Optimal measurement interval for virtual metrology in tungsten polishing

Virtual metrology assigns a removal rate to every polished wafer, although a thickness tool measures one wafer in m. A longer interval saves measurements and lets the error of the assigned rate grow. This page derives the interval m that minimises the mean cost per wafer, and then shows what changes when a torque-based model halves the variance of the unmodelled rate error.

1. Premises and conventions

P1. The removal rate r_j of wafer j is constant during its polish. From one wafer to the next it changes by d_j = r_j − r_(j−1), with mean zero and variance q_d.

P2. The motor torque gives a signal x_j, the change of torque from wafer j−1 to wafer j, with mean zero and variance s² > 0. The pairs (d_j, x_j) of different wafers are independent and have the same joint distribution. The correlation coefficient of d_j and x_j is ρ, with ρ² < 1.

P3. A measurement returns the removal rate of the measured wafer without error and costs c > 0. It takes place every m wafers, where m is a positive integer. A cycle starts with a measured wafer, j = 0, and continues with the unmeasured wafers j = 1, …, m−1.

P4. If the assigned rate of a wafer is wrong by e, the wafer causes a quality loss a e², with a > 0. When the loss is stated as κ times the squared error of the removed thickness, a polish of duration t has the thickness error t e, so a = κ t².

Since rates are in nm/s, variances of the rate are in nm²/s². The symbol q denotes the variance per wafer of the part of the rate change that the model in use leaves unexplained.

2. What the torque model does to q

The model predicts the rate change as b x_j, with a fixed coefficient b. The unexplained part is u_j = d_j − b x_j. It has mean zero and variance

  Var(u_j) = q_d − 2b Cov(d, x) + b² s².

This is a parabola in b that opens upwards. Its derivative, −2 Cov(d, x) + 2b s², vanishes at b = Cov(d, x)/s². Inserting this value gives

  q = q_d − Cov(d, x)²/s² = q_d (1 − ρ²),

because ρ² = Cov(d, x)²/(q_d s²). The torque model therefore halves the variance when ρ² = 1/2. Without the model, b = 0 and q = q_d. The rest of the derivation holds for both cases, with the matching q.

3. Growth of the error within a cycle

The measured wafer is assigned its measured rate, so e_0 = 0. Each later wafer is assigned the rate of its predecessor plus the predicted change b x_j. Subtracting this from the true rate gives

  e_j = e_(j−1) + u_j, hence e_j = u_1 + u_2 + … + u_j.

The error is a random walk. By P2 the terms are independent, so the cross terms in the mean square vanish and the variances add:

  E[e_j²] = j q, for j = 0, 1, …, m−1.

The next measurement sets the error back to zero.

4. Mean cost per wafer

One cycle contains m wafers and one measurement. Its expected quality loss is

  a q (0 + 1 + … + (m−1)) = a q m(m−1)/2.

Every cycle has the same expected cost, so the mean cost per wafer is the expected cost of one cycle divided by m:

  C(m) = c/m + a q (m−1)/2.

The first term falls with m and the second rises.

5. The minimum for a continuous interval

Treat m for the moment as a positive real number and define

  M = √(2c/(a q)).

Then c = a q M²/2 and a q M = √(2 a c q). Completing the square gives

  C(m) = a q (m − M)²/(2m) + √(2 a c q) − a q/2.

To check this, expand the first term: it equals a q m/2 − a q M + a q M²/(2m), which is a q m/2 − √(2 a c q) + c/m. Adding the two remaining terms restores C(m).

The squared term is never negative and vanishes at m = M alone. Hence M is the unique minimum over positive real m, and

  C(M) = √(2 a c q) − a q/2.

The squared term is also the price of choosing another interval: C(m) − C(M) = a q (m − M)²/(2m).

6. The minimum for whole wafers

The interval has to be an integer. Lengthening it by one wafer changes the cost by

  C(m+1) − C(m) = a q/2 − c/(m(m+1)).

This difference increases with m. It is negative while m(m+1) < M² and non-negative afterwards. The cost therefore falls up to the smallest positive integer m* that satisfies

  m*(m*+1) ≥ M²,

and does not fall beyond it. Solving the quadratic equation m(m+1) = M² and rounding up gives

  m* = ⌈(√(1 + 4M²) − 1)/2⌉,

where ⌈ ⌉ denotes rounding up to an integer. If m*(m*+1) = M², the intervals m* and m*+1 cost the same.

The integer optimum lies close to M. By the definition of m*,

  (m*−1) m* < M² ≤ m*(m*+1).

The left side is at least (m*−1)², and the right side is less than (m*+1)². Taking roots gives m*−1 < M < m*+1, so m* differs from √(2c/(a q)) by less than one wafer.

7. If the loss depends on a forecast made before the polish

Suppose the polishing time of wafer j is set before its torque is known. The forecast rate is then the assigned rate of wafer j−1, and its error is e_(j−1) + d_j. The two parts are independent by P2, so the variance is (j−1) q + q_d. Averaging over the m wafers j = 1, …, m that follow a measurement gives

  q (m−1)/2 + q_d.

Charging the loss to this error adds the constant a q_d to C(m). The constant contains neither m nor q, so the optimal interval stays the same, and so does the saving from a smaller q.

8. Consequences of halving q

Replacing q_d by q_d/2 multiplies M by √2. The continuous optimum moves to a longer interval by this factor, whatever the values of a, c and q_d.

At a fixed interval m, the halving lowers the cost by a q_d (m−1)/4. Choosing the interval anew can lower it further, because the old interval remains available. If running the torque model costs g per wafer, the model pays when g is smaller than the total reduction.

9. Numerical illustration: a model tungsten polish

Consider a model tungsten process with a polishing time t = 60 s. The remaining parameters are assumed, and costs are in an arbitrary cost unit:

  measurement cost: c = 4 per measurement
  loss coefficient: κ = 0.01 per nm² and wafer
  standard deviation of the rate change: √q_d = 0.02 nm/s per wafer
  torque correlation: ρ² = 0.5, so that q = q_d/2

The loss coefficient for rate errors is a = κ t² = 36 s²/nm². The product a q, the increase in expected loss from one wafer to the next within a cycle, is 0.0144 without the torque model and 0.00720 with it.

Without the torque model:
  M = √(2c/(a q_d)) = 23.6
  integer optimum: m* = 24 wafers
  mean cost: C(m*) = 0.332 per wafer

With the torque model:
  M = √(2c/(a q)) = 33.3
  integer optimum: m* = 33 wafers
  mean cost: C(m*) = 0.236 per wafer

The total reduction is 0.0959 per wafer, or 28.8 % of the cost without the model. It has two parts. Keeping the old interval of 24 wafers and adding the torque model saves 0.0828. Moving to the new interval saves a further 0.0131. In this model process the smaller error variance thus brings the larger part of the saving, and the longer interval brings the rest.

With the torque model the cost curve lies lower, and its minimum moves from 24 to 33 wafers. The curves show C(m) for continuous m, with c = 4, a = 36 s²/nm² and √q_d = 0.02 nm/s held fixed, and the points mark the integer optima.

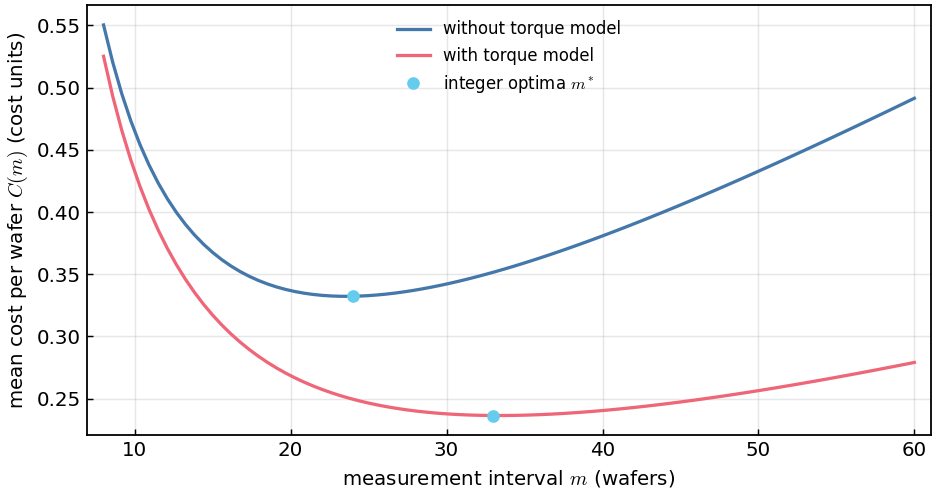

The last wafer before a new measurement has the root-mean-square thickness error t√((m*−1) q). This is 5.75 nm without the torque model and 4.80 nm with it. The error at the end of the cycle is smaller even though the cycle is longer.

For these assumed parameters, the torque model is worth running if it costs less than 0.0959 cost units per wafer, and its measurement interval is then 33 wafers.